# How does the extra resistance at a thickness step scale?

A SiGe channel layer of thickness $a$ joins a SiGe source of thickness $b>a$. The underside is flat and the top steps up abruptly. Adding the two slab resistances misses the spreading of the current at the step. How large is the missing part, and how does it behave for tall steps, shallow steps and short arms?

---

## Answer

Assume local Ohmic conduction with one uniform, isotropic resistivity $\rho$, a common width $W$ and no interface resistance. The channel fills $-L_a<x<0$, $0<y<a$, and the source fills $0<x<L_b$, $0<y<b$. The two end faces are equipotential contacts, and all other faces insulate.

### Dimensional analysis

The field is uniform across the width, so $RW/\rho$ depends on length ratios alone. With $s=a/b$, define the excess resistance $R_x$ by

$$R=\frac{\rho}{W}\left(\frac{L_a}{a}+\frac{L_b}{b}\right)+R_x,\qquad R_x=\frac{\rho}{\pi W}\,F\!\left(s,\frac{L_a}{a},\frac{L_b}{b}\right).\tag{1}$$

Shrinking the whole profile at fixed $W$ leaves $R_x$ unchanged. For long arms $F$ tends to a function $f(s)$.

### Long arms

The Schwarz–Christoffel map from the upper half $t$-plane to $z=x+iy$ is

$$\frac{dz}{dt}=\frac{b\,u}{\pi t},\qquad u=\sqrt{\frac{t+s^2}{t+1}},$$

$$\frac{\pi z}{b}=\ln\frac{1+u}{1-u}-s\ln\frac{u+s}{u-s}.$$

On the step face, $-1<t<-s^2$, $u$ is imaginary and hence $x=0$. A current $I$ from source to channel has the potential $(\rho I/\pi W)\,\varphi$ with $\varphi=\ln|t|$. Writing $\Lambda=\ln[(1+s)/(1-s)]$, the limits $t\to\infty$ and $t\to0$ give

$$\varphi\to\frac{\pi x}{b}+s\Lambda-\ln\frac{4}{1-s^2},\qquad \varphi\to\frac{\pi x}{a}-\frac{\Lambda}{s}+\ln\frac{4s^2}{1-s^2}.$$

The linear terms are the slab resistances. The difference of the constants is

$$\boxed{f(s)=\left(s+\frac1s\right)\ln\frac{1+s}{1-s}+2\ln\frac{1-s^2}{4s}}\tag{2}$$

Since $f'=-(s^{-2}-1)\Lambda<0$, the excess grows with the height of the step.

### Tall step, $s\ll1$

Expanding the logarithms gives

$$f=2\ln\frac{e}{4s}+\sum_{n\ge1}\frac{2s^{2n}}{n(4n^2-1)}=2\ln\frac{e}{4s}+\frac23s^2+\dots\tag{3}$$

The logarithm is radial flow through a quadrant, $dR=2\rho\,dr/(\pi Wr)$, between radii of order $a$ and $b$. In this limit, halving $a$ doubles the channel's slab resistance but adds just $2\ln2\,\rho/(\pi W)$ to $R_x$.

### Shallow step, $s\to1$

With $\delta=(b-a)/(b+a)$, equation (2) becomes

$$f=\frac{4\delta^2}{1-\delta^2}\ln\frac1\delta-2\ln(1-\delta^2)=\sum_{n\ge1}\delta^{2n}\left(4\ln\frac1\delta+\frac2n\right),$$

so

$$f=\delta^2\left(4\ln\frac1\delta+2\right)+\delta^4\left(4\ln\frac1\delta+1\right)+\dots\tag{4}$$

There is no term linear in the step height: the excess vanishes as $\delta^2\ln(1/\delta)$.

### Crossover between the two

All terms after the leading one are positive in both series, so both leading forms underestimate $f$. The remainder of (3) rises with $s$. That of (4) rises with $\delta$ and therefore falls with $s$. The leading forms thus cross once, at $s=$ 0.437, or $b/a=$ 2.29. There each is 13% low. Including the first correction reduces this to 0.26% for (3) and 1.8% for (4).

The thickness ratio $s=a/b$ is varied in the plot, which compares the exact long-arm excess $f$ with the leading forms of (3) and (4). Both lie below the exact curve, and the tall-step form is the closer one to the left of the crossover at $s=$ 0.437, the shallow-step form to the right. Each fails at the opposite end: the tall-step form turns negative for $s>e/4$, and the shallow-step form misses the logarithmic growth as $s\to0$.

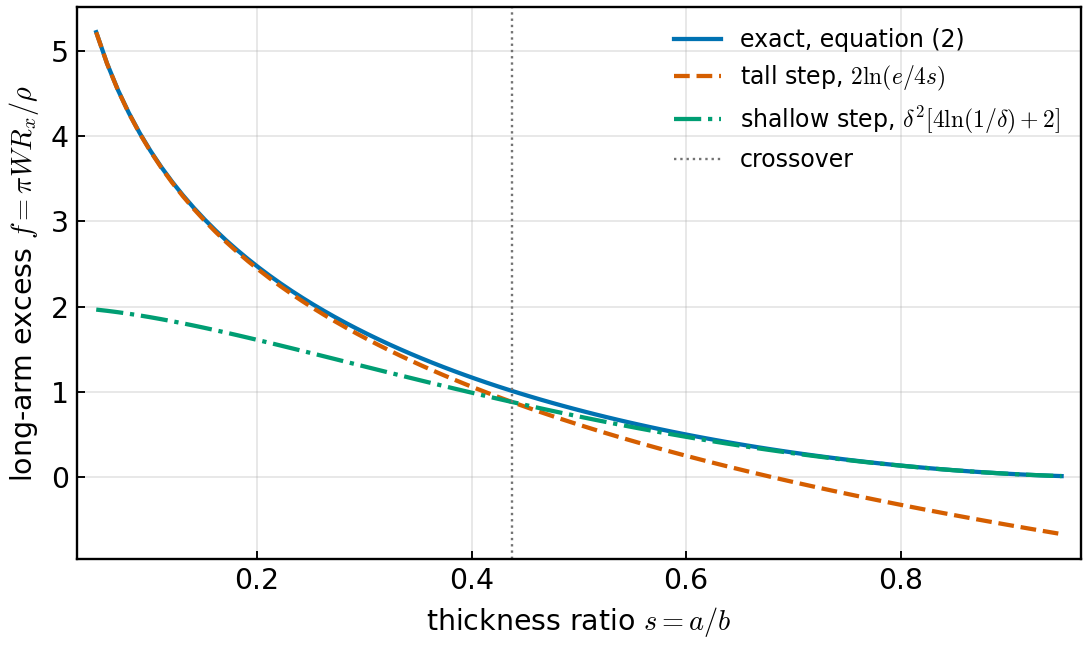

### Finite arms

**Long but finite.** The next order of the map, in $t$ or $1/t$, adds to $\varphi$ a mode $-Ae^{-\pi|x|/h}\cos(\pi y/h)$ in the arm of thickness $h$. Its amplitude is $A=2\delta^{1/s}$ in the channel and $A=2\delta^{s}$ in the source.

A contact at $|x|=L$ cancels this mode with a growing one of amplitude $B=Ae^{-2\pi L/h}$. Green's identity, applied to the old and new potentials at equal current, shifts $F$ by $-AB$ per arm. To leading order,

$$F=f-4\delta^{2/s}e^{-2\pi L_a/a}-4\delta^{2s}e^{-2\pi L_b/b}.\tag{5}$$

An arm therefore counts as long once its length is well above its thickness divided by $2\pi$.

**Short source.** For $L_b\ll a$ and $L_b\ll b-a$, the current fans out within a distance of order $L_b$ of the corner. Elsewhere it crosses the source through the thickness $a$, so to first order $F=\pi(1-s)L_b/a$.

**Vanishing channel.** For $L_a=0$ and a long source, $w=\cosh(\pi z/b)$ maps the contact onto a segment of length $D=1-\cos\pi s$. Far from that segment,

$$\varphi\to\ln\frac{4|w|}{D}\to\frac{\pi x}{b}+\ln\frac2D,$$

which gives $F=-2\ln\sin(\pi s/2)$. For $s\to0$ this lies below $f$ by the constant $2\ln(\pi e/8)=$ 0.131. The logarithmic growth thus comes from the source side.

### Numbers for a model SiGe layer

Take the assumed values $\rho=$ 0.001 Ω·cm in both regions, $W=$ 30 nm, $a=$ 6 nm, $b=$ 18 nm, $L_a=$ 12 nm and $L_b=$ 15 nm. The results belong to this model.

Here $s=$ 0.333, on the tall-step side of the crossover, and $f=$ 1.50. The long-arm excess is 159 Ω, compared with slab resistances of 667 Ω for the channel and 278 Ω for the source. It equals the resistance of an extra channel length $af/\pi=$ 2.86 nm. The finite-arm terms in (5) lower the excess by 0.89%.

Varying the source thickness, with long arms, gives:

| $b$ (nm) | $R_x$ from (2) (Ω) | Two terms of (3) (Ω) | Two terms of (4) (Ω) |
|---|---|---|---|
| 8 | 21.6 | 18.9 | 21.6 |
| 12 | 83.3 | 82.8 | 82.5 |
| 18 | 159 | 159 | 152 |
| 60 | 407 | 407 | 285 |